Take point charges $+1$ and $-1$ on a caesium chloride lattice stretched by 18% along one axis. Their Coulomb energy is a sum over $1/r$, which dies off too slowly to cut. So surround each charge with a Gaussian cloud of opposite charge, of width about $1/\eta$, and add a second set of clouds that cancels the first.

A charge with its screening cloud acts only at short range, as $\mathrm{erfc}(\eta r)/r$: this is the real-space sum. The compensating clouds are smooth, so they need few waves: a wave of wavevector $G$ carries the weight $e^{-G^2/4\eta^2}/G^2$. This reciprocal sum also counts each point charge interacting with its own compensating cloud, and removing that contributes $-2\eta/\sqrt{\pi}$ per cell.

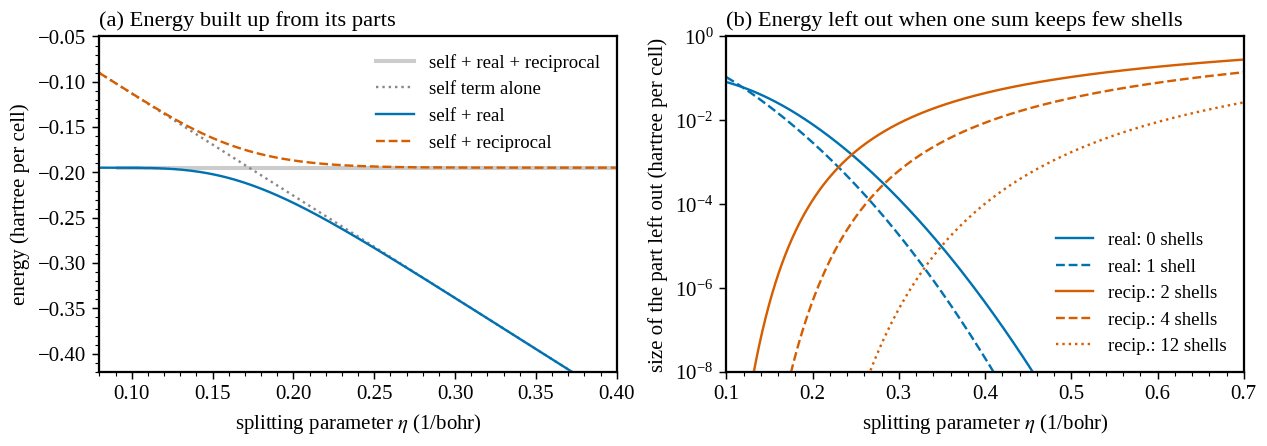

**The self term.** In (a) it is the straight dotted line. It depends on $\eta$ alone and knows nothing of the lattice.

**The two sums.** Reciprocal terms are all positive and lift the dotted line to the orange curve. The real-space sum, led by opposite neighbours, lowers it to the blue one. Wide clouds overlap and cancel, so at the left blue alone reaches the grey level. Narrow clouds screen even the nearest neighbours, so at the right orange does.

**The balance.** Where dotted meets grey, the two sums must be equal and opposite. Read $\eta$ there, multiply by $-2/\sqrt{\pi}\approx-1.13$, and you have the lattice's energy.

**The cut.** In (b), raising $\eta$ shrinks the real-space remainder and swells the reciprocal one. Follow dashed blue down from its crossing with solid orange to its crossing with dotted orange: ten more reciprocal shells move the balance to larger $\eta$ and lower it by a factor of a few hundred. Both remainders are positive here, so the truncated energy is too low by twice the crossing height.

**The first shell.** At the far left, dashed blue lies above solid blue: including the nearest neighbours makes the real-space sum worse. All eight carry the opposite charge, and with such weak screening their attraction overshoots until the like charges farther out are counted.

Cost: the calculation behind this took 0.03 s (wall time) on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs, which can slow a run.
